\section{Mean electrostatic potential of a crystal and its missing zero}

Level positions in a crystal can be stated relative to its mean electrostatic potential. This page derives that mean relative to vacuum for a crystal assembled from suitable units. It then shows that one and the same bulk density is compatible with different values, which differ by a dipole layer at the surface.

\subsection{Premises and conventions}

We use SI units and the electrostatic potential $\phi$ felt by a positive test charge, with $\nabla^2\phi=-\rho/\varepsilon_0$. The elementary charge is $e>0$, so an electron in the potential $\phi$ has the energy $-e\phi$. The charge density $\rho$ includes nuclei (or ion cores) and electrons.

The bulk is a sum of identical units placed on the points $\mathbf R$ of a Bravais lattice with primitive cell volume $\Omega$:
\begin{equation}
\rho_{\rm bulk}(\mathbf r)=\sum_{\mathbf R}\rho_u(\mathbf r-\mathbf R).
\label{eq:bulk}
\end{equation}
A unit may contain several atoms, and neighbouring units may overlap. We assume that each unit has finite extent, no net charge and no dipole moment:
\begin{equation}
\int\rho_u\,d^3r=0,\qquad \int\mathbf r\,\rho_u\,d^3r=0 .
\label{eq:neutral}
\end{equation}
Its second moments are
\begin{equation}
S_{ij}=\int r_i r_j\,\rho_u\,d^3r,\qquad S=\sum_i S_{ii}=\int r^2\rho_u\,d^3r .
\label{eq:S}
\end{equation}
Moving the origin by $\mathbf b$ changes $S_{ij}$ by terms proportional to the net charge or to the dipole moment. Both vanish by \eqref{eq:neutral}, so $S_{ij}$ does not depend on the origin.

The finite crystal is a slab of complete units, laterally infinite, with $N$ lattice planes normal to the unit vector $\mathbf n$. We put $z$ along $\mathbf n$. The planes have spacing $d$ and area $A$ per lattice point, so that $Ad=\Omega$. No external field is applied, and the potential is set to zero in the vacuum on the left.

\subsection{Step 1: one plane of units}

Average the charge of a single plane of units over the lateral directions. Summing over the lateral lattice and averaging over one lateral cell is the same as integrating one unit over the whole plane and dividing by $A$:
\begin{equation}
\lambda(z)=\frac1A\int\!\!\int\rho_u(x,y,z)\,dx\,dy .
\label{eq:lambda}
\end{equation}
This profile vanishes for $|z|>w$, where $w$ is set by the extent of the unit. The laterally averaged potential obeys $\phi_1''=-\lambda/\varepsilon_0$. With zero potential and zero field on the left, the solution is
\begin{equation}
\phi_1(z)=-\frac1{\varepsilon_0}\int_{-\infty}^{z}(z-z')\,\lambda(z')\,dz' .
\label{eq:phi1}
\end{equation}
To the right of the plane, $z>w$, the integral covers the whole profile and gives
\begin{equation}
\phi_1(z)=-\frac1{\varepsilon_0}\left[z\int\lambda\,dz'-\int z'\lambda\,dz'\right]=0,
\label{eq:outside}
\end{equation}
because the unit has neither charge nor dipole. The averaged potential of one plane is therefore confined to $|z|\le w$.

Next we need its integral. Take an upper limit $Z>w$ and exchange the order of integration:
\begin{equation}
\int_{-\infty}^{Z}\phi_1\,dz=-\frac1{\varepsilon_0}\int\lambda(z')\,\frac{(Z-z')^2}{2}\,dz' .
\label{eq:swap}
\end{equation}
Expanding the square leaves three terms. Those with $Z^2$ and $Z$ multiply the net charge and the dipole and vanish. What remains is
\begin{equation}
\int\phi_1\,dz=-\frac1{2\varepsilon_0}\int z^2\lambda\,dz=-\frac{S_{nn}}{2\varepsilon_0A},
\qquad S_{nn}=\sum_{ij}n_iS_{ij}n_j .
\label{eq:area}
\end{equation}

\subsection{Step 2: the slab}

Poisson's equation is linear, so the laterally averaged potential of the slab is
\begin{equation}
\bar\phi(z)=\sum_{j=0}^{N-1}\phi_1(z-jd).
\label{eq:slab}
\end{equation}
By \eqref{eq:outside} it is zero in the vacuum on both sides. The laterally varying parts of the potential also fade there: a Fourier component with lateral wave vector $\mathbf g\ne0$ satisfies $\phi''=g^2\phi$ in vacuum, and its bounded solution decays as $e^{-g|z|}$ away from the slab. The vacuum level is thus the zero of $\bar\phi$ on either side.

Choose an interval of length $d$ that lies deeper than $w$ below both outermost planes. Every plane whose $\phi_1$ reaches this interval is then present in the slab. The pieces of the shifted functions $\phi_1(z-jd)$ inside the interval, put side by side, make up the whole of $\phi_1$. Hence the interior mean is
\begin{equation}
\bar V=\frac1d\int_{z_0}^{z_0+d}\bar\phi\,dz=\frac1d\int_{-\infty}^{\infty}\phi_1\,dz
=-\frac{S_{nn}}{2\varepsilon_0\Omega}.
\label{eq:Vn}
\end{equation}
The averaging region has base $A$ and height $d$, hence the volume of one primitive cell.

\subsection{Step 3: isotropic second moment}

For a general unit, \eqref{eq:Vn} depends on the orientation of the surface. Now assume $S_{ij}=\tfrac13S\,\delta_{ij}$. Then $S_{nn}=S/3$ for every $\mathbf n$, and
\begin{equation}
\boxed{\;\bar V=-\frac{1}{6\varepsilon_0\Omega}\int r^2\rho_u(\mathbf r)\,d^3r\;}
\label{eq:main}
\end{equation}
In Gaussian units, where $1/(4\pi\varepsilon_0)$ is replaced by 1, the prefactor reads $-2\pi/(3\Omega)$.

The sign can be read from a neutral atom with a point core and electrons around it. The core at the origin contributes nothing to $S$ and the electrons contribute negatively, so $\bar V>0$: the interior lies at a higher potential than vacuum.

If the unit is a group of neutral spherical atoms, each atom has its own origin-independent, isotropic second moment. With $Z_\alpha$ electrons of mean square radius $\langle r^2\rangle_\alpha$ around a point core of charge $Z_\alpha e$, the result becomes
\begin{equation}
\bar V=\frac{e}{6\varepsilon_0\Omega}\sum_\alpha Z_\alpha\langle r^2\rangle_\alpha .
\label{eq:atoms}
\end{equation}
This superposition of neutral atoms is the model-solid reference.

\subsection{Step 4: a second partition of the same bulk}

Let $\rho_u'$ be another unit that satisfies \eqref{eq:neutral} and has the same lattice sum \eqref{eq:bulk}. The charge densities of slabs built from the two units agree in the interior and can differ only near the surfaces. We now show that this surface difference accounts for the whole difference in $\bar V$.

Let $\delta(z)=\lambda'(z)-\lambda(z)$. Since the bulk densities agree, $\sum_j\delta(z-jd)=0$ when $j$ runs over all integers. At the left surface of a thick slab the densities differ by
\begin{equation}
D(z)=\sum_{j\ge0}\delta(z-jd).
\label{eq:D}
\end{equation}
Far inside, all planes that reach $z$ are included and $D=0$. So $D$ has finite extent, and its definition gives
\begin{equation}
D(z)-D(z-d)=\delta(z).
\label{eq:recur}
\end{equation}
Multiply by $z$ and integrate, shifting the variable in the second term:
\begin{equation}
0=\int z\,\delta\,dz=\int\left[z-(z+d)\right]D\,dz=-d\int D\,dz .
\label{eq:first}
\end{equation}
The surface difference therefore carries no net charge. Multiplication by $z^2$ gives in the same way
\begin{equation}
\int z^2\delta\,dz=\int\left[z^2-(z+d)^2\right]D\,dz=-2d\int z\,D\,dz .
\label{eq:second}
\end{equation}
By the double integration used in \eqref{eq:phi1}, a neutral layer $D$ raises the potential from its left to its right side by $\varepsilon_0^{-1}\int zD\,dz$. With \eqref{eq:second} this step is
\begin{equation}
\frac1{\varepsilon_0}\int z\,D\,dz=-\frac1{2\varepsilon_0d}\int z^2\delta\,dz
=-\frac{S'_{nn}-S_{nn}}{2\varepsilon_0\Omega}=\bar V'-\bar V .
\label{eq:step}
\end{equation}
The two mean potentials differ by the potential step of a surface dipole layer.

\subsection{Step 5: the difference can take any value}

It remains to show that such partitions exist with isotropic second moments and different $S$. Take a face-centred cubic lattice with cubic lattice constant $a$, as in the diamond and zinc blende structures, where $\Omega=a^3/4$. The twelve shortest lattice vectors $\mathbf t_i$ are $(\pm\frac a2,\pm\frac a2,0)$ and the vectors obtained by permuting the axes.

Let $g(\mathbf r)$ be a spherical distribution of finite extent, normalised to one. Remove the electron charge $-fe\,g$ from the unit and put it back in equal shares at the twelve neighbouring lattice positions:
\begin{equation}
\rho_u'-\rho_u=-fe\left[\frac1{12}\sum_{i=1}^{12}g(\mathbf r-\mathbf t_i)-g(\mathbf r)\right].
\label{eq:move}
\end{equation}
In the lattice sum each displaced share coincides with the share taken from a neighbouring unit, so the bulk density is unchanged. The net charge of \eqref{eq:move} is zero. Its dipole vanishes because the vectors occur in pairs $\pm\mathbf t_i$.

For the second moment, displacing $g$ by $\mathbf t$ adds the product of the components of $\mathbf t$. With $\sum_i t_{i,k}t_{i,l}=2a^2\delta_{kl}$ we get
\begin{equation}
S'_{kl}-S_{kl}=-\frac{fe\,a^2}{6}\,\delta_{kl},\qquad S'-S=-\frac{fe\,a^2}{2}.
\label{eq:dS}
\end{equation}
The change is isotropic, and \eqref{eq:main} gives
\begin{equation}
\bar V'-\bar V=\frac{fe\,a^2}{12\,\varepsilon_0\Omega}=\frac{fe}{3\varepsilon_0a}.
\label{eq:shift}
\end{equation}
As a charge distribution, \eqref{eq:move} is defined for every real $f$. The difference can therefore take any real value while $\rho_{\rm bulk}$ stays fixed. The bulk density alone fixes no absolute zero of potential.

The dipole layer can be written down for a (001) surface, where $d=a/2$ and $A=a^2/2$. Of the twelve shares, four stay in the plane, four go one plane up and four go one plane down. Adding these contributions from all planes of the crystal leaves, per lateral cell, the charge $-fe/3$ one spacing outside the first plane and $+fe/3$ on the first plane. Everything deeper cancels. The step is
\begin{equation}
\frac{fe}{3A}\,\frac{d}{\varepsilon_0}=\frac{fe}{3\varepsilon_0a},
\label{eq:explicit}
\end{equation}
in agreement with \eqref{eq:shift}. For $f>0$ the extra electrons sit outside, which raises the interior potential.

\subsection{The same result in reciprocal space}

Let $\hat\rho(\mathbf k)=\int\rho_u e^{-i\mathbf k\cdot\mathbf r}d^3r$. The Fourier coefficients of the bulk density are $\hat\rho(\mathbf G)/\Omega$ at the reciprocal lattice vectors $\mathbf G$. For $\mathbf G\ne0$, Poisson's equation gives the potential coefficients $\hat\rho(\mathbf G)/(\varepsilon_0\Omega G^2)$. At $\mathbf G=0$ numerator and denominator both vanish.

For a given unit, \eqref{eq:neutral} and isotropy yield $\hat\rho(\mathbf k)=-\frac16Sk^2$ to second order in $k$. Thus
\begin{equation}
\lim_{k\to0}\frac{\hat\rho(\mathbf k)}{\varepsilon_0\Omega k^2}=-\frac{S}{6\varepsilon_0\Omega}=\bar V .
\label{eq:limit}
\end{equation}
The mean potential requires the curvature of $\hat\rho$ at the origin, whereas the bulk density supplies $\hat\rho$ at the points $\mathbf G$. The rearrangement \eqref{eq:move} shows the gap between the two. Its transform contains the factor $1-\frac1{12}\sum_i\cos(\mathbf k\cdot\mathbf t_i)$, which is zero at every $\mathbf G$ but equals $k^2a^2/12$ to second order around the origin.

\subsection{What this means for levels}

\textbf{A given surface.} Suppose the density of a slab is known, including its surfaces, and no field remains in its interior or outside. Write it as a slab of complete units plus a neutral remainder at each surface. The mean potential relative to vacuum is $\bar V$ plus the step of the remainder. Another partition changes the two terms by opposite amounts, so their sum is independent of the partition.

\textbf{Differences within one crystal.} Adding a constant $C$ to the potential moves every electron level by $-eC$. Band gaps and the distance of a defect level from a band edge are differences of levels, so $C$ drops out.

\textbf{Charged defects.} Let a defect cell have net charge $me$ after $m$ electrons have gone to a reservoir at the Fermi level $E_F$. The constant $C$ changes the energy of the cell by $+meC$ and that of the $m$ electrons in the reservoir by $-meC$. The formation energy is unchanged, provided that the cell and $E_F$ refer to the same potential zero.

\textbf{Two crystals.} Place slabs of two crystals with a common lateral lattice next to each other, each built from complete units. By \eqref{eq:outside} the averaged potential of each slab vanishes outside its own units. The mean potentials then differ by $\bar V_1-\bar V_2$. This alignment belongs to the chosen units: a partition with a different $S_{nn}$ in one of the crystals means a different dipole at the interface.

\subsection{Numerical illustration: model solids for Ge and GaAs}

Both model crystals have the assumed lattice constant 0.56 nm. Each atom is a point core surrounded by a uniform ball of electrons with radius $c$, for which $\langle r^2\rangle=\frac35c^2$. Equation \eqref{eq:atoms} becomes
\begin{equation}
\bar V=\frac{e}{10\,\varepsilon_0\Omega}\sum_\alpha Z_\alpha c_\alpha^2 .
\label{eq:ball}
\end{equation}
The assumed parameters are as follows.
\begin{itemize}
\item Ge model: two atoms per cell, each with 4 electrons and $c=$ 0.16 nm.
\item GaAs model: a Ga atom with 3 electrons and $c=$ 0.17 nm, and an As atom with 5 electrons and $c=$ 0.15 nm.
\end{itemize}
With neutral atoms as units, the mean potentials relative to vacuum are 8.44 V for the Ge model and 8.21 V for the GaAs model. The Ge model lies higher by 0.23 V.

Now repartition the GaAs model by \eqref{eq:move}, moving an assumed fraction $f=$ 0.2 of an electron per cell from the As cloud to the twelve neighbouring As positions. The bulk density is the same at every point. The mean potential rises by 2.15 V to 10.36 V, and the GaAs model now lies above the Ge model by 1.92 V. The order of the two crystals has reversed.

The mean potential of the GaAs model rises linearly with $f$ and crosses that of the Ge model already at $f=$ 0.021. Plotted are the mean potentials relative to vacuum, with the Ge model kept in its partition into neutral atoms and the lattice constant fixed at 0.56 nm, the electron numbers and ball radii being those listed above. Along the whole GaAs line the bulk density is the same.

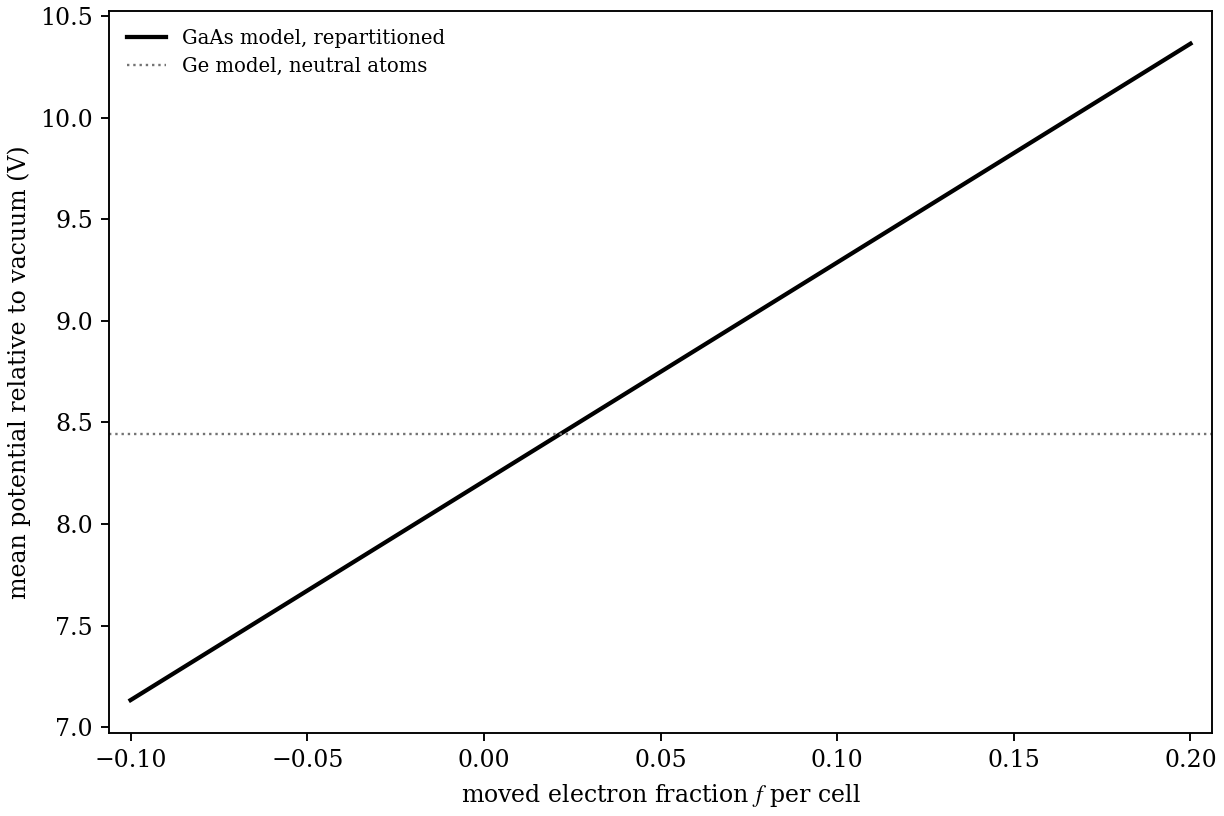

For an electron level at a fixed distance from the mean potential, the repartition means a shift of 2.15 eV downwards relative to vacuum. This model shift exceeds the compiled GaAs band gap of 1.42 eV (300 K; Wing 2021). The separation between any two levels of the GaAs model stays the same, since both move together.